# Momentum-conserving collisions and the Wiedemann-Franz law

**Premises.** One isotropic parabolic band in $d$ dimensions holds a degenerate gas of density $n$, mass $m$ and carrier charge $-e$. Electrons scatter elastically from impurities and from each other without umklapp. Phonons and sample edges are left out. All results are of leading order in $k_BT/E_F$.

**Conventions.**

- $\varepsilon$ is the energy measured from the chemical potential, $x=\varepsilon/k_BT$, $f(x)=1/(e^x+1)$, and $\mathbf v=v_F\mathbf u$ with $|\mathbf u|=1$.
- $N$ is the density of states at $E_F$ per volume, both spins included. For this band $Nv_F^2/d=n/m$.
- The deviation from equilibrium is $\delta f=f(1-f)\,\varphi$, and the collision term is $-f(1-f)\,C\varphi$ with $C=C_{imp}+C_{ee}$.
- $\langle a,b\rangle=\int dx\,f(1-f)\,\overline{a\cdot b}$, where the bar averages over directions $\mathbf u$.
- On functions $h(x)\,\mathbf u$, impurities act as $C_{imp}=1/\tau_{imp}$.

The moments needed are $\int f(1-f)\,dx=1$, $\int f(1-f)x^2dx=\pi^2/3$ and $\int f(1-f)x^4dx=7\pi^4/15$.

## Problem 1. Charge current

Find $\sigma$ in the presence of electron-electron collisions.

**Solution.** In a collision $1,2\to3,4$ all momenta have length $p_F$ to leading order, so momentum conservation reads
$$\mathbf u_1+\mathbf u_2=\mathbf u_3+\mathbf u_4 .$$
Hence $C_{ee}\mathbf u=0$. In a field $\mathbf E$ the linearized Boltzmann equation is
$$\frac{e\,\mathbf E\cdot\mathbf v}{k_BT}=-C\varphi .$$
Its solution is $\varphi=-e\tau_{imp}\mathbf E\cdot\mathbf v/k_BT$. With $\mathbf j=-eNk_BT\langle \mathbf v,\varphi\rangle$, taken component by component,
$$\sigma=\frac{e^2Nv_F^2\tau_{imp}}{d}=\frac{ne^2\tau_{imp}}{m}.$$
The electron-electron rate has dropped out.

## Problem 2. Heat current and Lorenz ratio

Let $L=\kappa/\sigma T$ and $L_0=(\pi^2/3)(k_B/e)^2$. Express $L/L_0$ through the relaxation rate of the heat mode $\mathbf g=x\mathbf u$,
$$\frac1{\tau_{th}}=\frac{\langle \mathbf g,C_{ee}\mathbf g\rangle}{\langle \mathbf g,\mathbf g\rangle},\qquad \langle \mathbf g,\mathbf g\rangle=\frac{\pi^2}{3}.$$

**Solution.** A temperature gradient gives
$$x\,\frac{\mathbf v\cdot\nabla T}{T}=-C\varphi .$$
Take the inner product with $\mathbf u$. The left side vanishes because $\int f(1-f)x\,dx=0$. The right side is $-\langle\mathbf u,\varphi\rangle/\tau_{imp}$, because $C_{ee}$ is symmetric and $C_{ee}\mathbf u=0$. So the charge current is zero without any field, and the heat current gives the open-circuit $\kappa$ directly:
$$\kappa=\frac{Nv_F^2}{d}\,k_B^2T\,\langle\mathbf g,C^{-1}\mathbf g\rangle .$$

*One-mode result.* Keep the part of $C\mathbf g$ along $\mathbf g$. Then $C^{-1}\mathbf g\to\mathbf g\,(1/\tau_{imp}+1/\tau_{th})^{-1}$, and division by $\sigma T$ yields
$$\frac{L_1}{L_0}=\frac{1}{1+\tau_{imp}/\tau_{th}} .$$

*Status of the one-mode result.* $C_{ee}$ is symmetric with spectral values $\lambda\ge0$ (Problem 4 shows the sign). Let $E[\cdot]$ be the average over $\lambda$ with the spectral weight of $\mathbf g$, so that $E[\lambda]=1/\tau_{th}$. Then
$$\frac{L}{L_0}=E\!\left[\frac1{1+\tau_{imp}\lambda}\right].$$
The function in brackets is convex, so Jensen's inequality gives the lower bound. The upper bound follows from $\lambda\ge0$:
$$\frac1{1+\tau_{imp}/\tau_{th}}\le\frac L{L_0}<1\qquad(1/\tau_{th}>0).$$
The violation is therefore a property of the full linearized equation, and $L_1$ is a lower bound to $L$.

## Problem 3. Quasiparticle rate

An extra occupation is placed in one state of energy $x$, with all other states in equilibrium. Find its relaxation rate $\nu(x)$.

**Solution.** Near the Fermi surface, energies and directions separate. Let $w$ collect the amplitudes, the directions and the densities of states. The rate out of state 1 is
$$w\int dx_2dx_3\,f_2(1-f_3)(1-f_4),\qquad x_4=x_1+x_2-x_3 .$$
The extra occupation relaxes with the sum of the out and in rates. Detailed balance makes this sum equal to the out rate divided by $1-f_1$.

With $\omega=x_1-x_3$, the $x_2$ integral is
$$\int dx_2\,f(x_2)[1-f(x_2+\omega)]=\frac{\omega}{1-e^{-\omega}} .$$
Combining the remaining factors gives
$$\frac{\nu(x)}{w}=\int_{-\infty}^{\infty}\!d\omega\;\omega\left[\frac1{e^\omega-1}+\frac1{e^{\omega-x}+1}\right].$$
Fold the negative half-line onto the positive one. The first term gives $\pi^2/3$, the second $\pi^2/6+x^2/2$. Hence
$$\nu(x)=\frac w2(\pi^2+x^2),\qquad \frac1{\tau_{qp}}\equiv\nu(0)=\frac{\pi^2}{2}w .$$
Two free energy integrations supply a factor $(k_BT)^2$, so $w\propto T^2$ when the directional part is independent of $T$.

## Problem 4. Relaxation of the heat mode

Relate $\tau_{th}$ to $\tau_{qp}$.

**Solution.** Symmetrizing over the four states of a collision gives
$$\langle\mathbf g,C_{ee}\mathbf g\rangle=\frac w4\int d^4y\;\delta\Big(\sum_i y_i\Big)\prod_i f(y_i)\;\overline{\Big|\sum_i y_i\mathbf u_i\Big|^2}\ \ge0 .$$
Here $y_1=x_1$, $y_2=x_2$, $y_3=-x_3$, $y_4=-x_4$, and $1-f(x)=f(-x)$ was used. The bar now averages over collision directions, weighted by the collision rate.

*Energies.* The weight is symmetric in the four $y_i$. Let $Y$ be the weighted integral of $y_1^2$. Since $\sum_i y_i=0$, the integral of $y_iy_j$ with $i\ne j$ is $-Y/3$. From Problem 3,
$$Y=\int dx\,f(1-f)\,x^2\,\frac{\pi^2+x^2}{2}=\frac{2\pi^4}{5}.$$

*Directions.* Let $\theta$ be the angle between $\mathbf u_1$ and $\mathbf u_2$. Momentum conservation gives $|\sum_i\mathbf u_i|^2=4|\mathbf u_1+\mathbf u_2|^2=8(1+\cos\theta)$. The energy integral of $|\sum_i y_i\mathbf u_i|^2$ is then
$$\frac Y3\Big(16-\Big|\sum_i\mathbf u_i\Big|^2\Big)=\frac{8Y}{3}(1-\cos\theta).$$

Dividing by $\langle\mathbf g,\mathbf g\rangle=\pi^2/3$,
$$\frac1{\tau_{th}}=\frac{4\pi^2}{5}\,w\,(1-\overline{\cos\theta})=\frac85\,\frac{1-\overline{\cos\theta}}{\tau_{qp}} .$$
Collisions between parallel electrons ($\theta=0$) do not relax the heat mode. Head-on collisions contribute most.

## Problem 5. The angular average

Evaluate $\overline{\cos\theta}$ (a) in 3D for a constant scattering amplitude, (b) in 2D to leading logarithm, for an amplitude that is constant at small momentum transfer and cut off well below $\hbar k_F$.

**Solution.** (a) The direction of electron 2 contributes $\sin\theta\,d\theta$. For the final states let $\mathbf P=\mathbf p_1+\mathbf p_2$, so $P=2p_F\cos(\theta/2)$. With $p_3$, $p_4$ and the azimuth $\phi$ about $\mathbf P$ as variables, $d^3p_3=(p_3p_4/P)\,dp_3\,dp_4\,d\phi$. The weight is $\sin\theta/\cos(\theta/2)$, and
$$\overline{\cos\theta}=\frac{\int_0^\pi\sin(\theta/2)\cos\theta\,d\theta}{\int_0^\pi\sin(\theta/2)\,d\theta}=-\frac13,\qquad \frac1{\tau_{th}}=\frac{32}{15}\,\frac1{\tau_{qp}} .$$

(b) Let the momentum transfer be $\hbar q$. For $k_BT/\hbar v_F\ll q\ll k_F$, energy conservation turns both velocities perpendicular to $\mathbf q$. Each of the two conditions contributes a factor $1/q$, so $\int q\,dq/q^2$ produces the logarithm. The partner moves parallel or antiparallel with equal weight, so $\overline{\cos\theta}=0$ and
$$\frac1{\tau_{th}}=\frac85\,\frac1{\tau_{qp}} .$$

## Problem 6. Temperature dependence

For the 3D case write $1/\tau_{qp}=A(k_BT)^2/\hbar E_F$ with a dimensionless constant $A$. Find the one-mode $\kappa_1(T)$.

**Solution.** Define $T^*$ by $\tau_{th}(T^*)=\tau_{imp}$:
$$k_BT^*=\sqrt{\frac{15\,\hbar E_F}{32\,A\,\tau_{imp}}},\qquad \frac{L_1}{L_0}=\frac1{1+(T/T^*)^2},\qquad \kappa_1=\frac{L_0\sigma T}{1+(T/T^*)^2}.$$

- $T\ll T^*$: $\kappa_1\to L_0\sigma T$.
- $T=T^*$: $\kappa_1$ has its maximum, and $L_1=L_0/2$.
- $T\gg T^*$: $\kappa_1\to L_0\sigma T^{*2}/T$.

In 2D the logarithm changes the last law to $1/(T\ln(T_0/T))$, with a cutoff temperature $T_0\gg T$. As $T\to0$ the lower bound of Problem 2 tends to 1, so $L\to L_0$. At every $T>0$ with $1/\tau_{th}>0$, $L<L_0$.

## Problem 7. A one-band model for WP$_2$ near 10 K

Represent the conduction electrons of WP$_2$ by the 3D gas above, with constant scattering amplitude. All parameters are assumed: $n=$ 10²¹ cm$^{-3}$, $m=$ 1 $m_e$, $\tau_{imp}=$ 100 ps and $A=$ 3. Find $L_1/L_0$ and $\kappa_1$ at 10 K.

**Solution.** The Fermi energy is
$$E_F=\frac{\hbar^2(3\pi^2n)^{2/3}}{2m},$$
which gives 0.365 eV and $k_BT/E_F=$ 0.00236. The remaining steps are:

- Quasiparticle time: $\tau_{qp}=\hbar E_F/[A(k_BT)^2]=$ 108 ps.
- Heat-mode time: $\tau_{th}=15\,\tau_{qp}/32=$ 50.5 ps.
- Lorenz ratio: $L_1/L_0=$ 0.336.
- Conductivity: $\sigma=ne^2\tau_{imp}/m=$ 2.82 × 10⁹ S/m.
- Thermal conductivity: $\kappa_1=L_1\sigma T=$ 231 W/(m K), against $L_0\sigma T=$ 688 W/(m K) without electron-electron collisions.
- Crossover temperature: $T^*=$ 7.11 K.

| $T$ (K) | $L_1/L_0$ | $\kappa_1$ (W/(m K)) |
|---|---|---|
| 2 | 0.927 | 128 |
| 5 | 0.669 | 230 |
| 10 | 0.336 | 231 |
| 20 | 0.112 | 154 |

At 10 K the model lies above $T^*$, so $\kappa_1$ falls on further heating while $\sigma$ stays constant. By Problem 2, the Lorenz ratio of the model's full linearized Boltzmann equation at this temperature lies between 0.336 and 1. These values belong to the one-band model with its assumed parameters, not to the material WP$_2$.

The plot below shows $\kappa_1(T)$ and its two limiting laws for $n=$ 10²¹ cm$^{-3}$, $m=$ 1 $m_e$, $\tau_{imp}=$ 100 ps and $A=$ 3. The curve leaves the impurity line $L_0\sigma T$ on heating and bends over to the $1/T$ law. The two laws cross at $T^*=$ 7.11 K, where $\kappa_1$ has its maximum at half their common value.

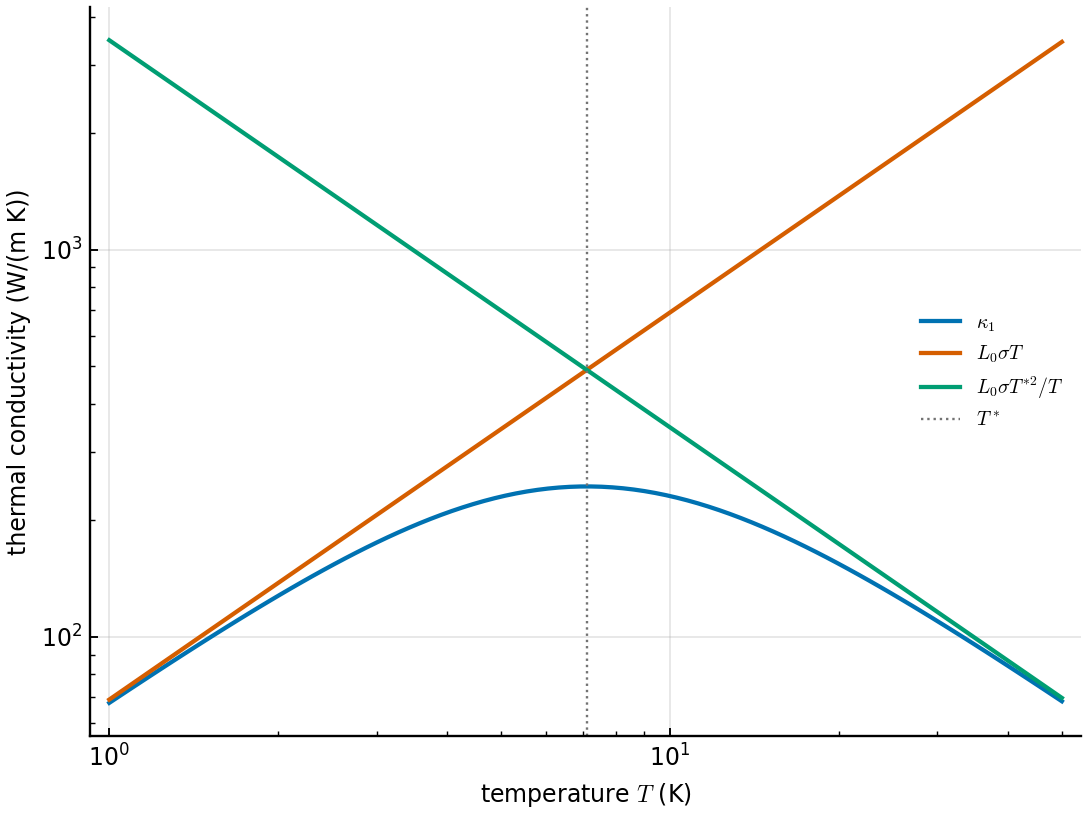

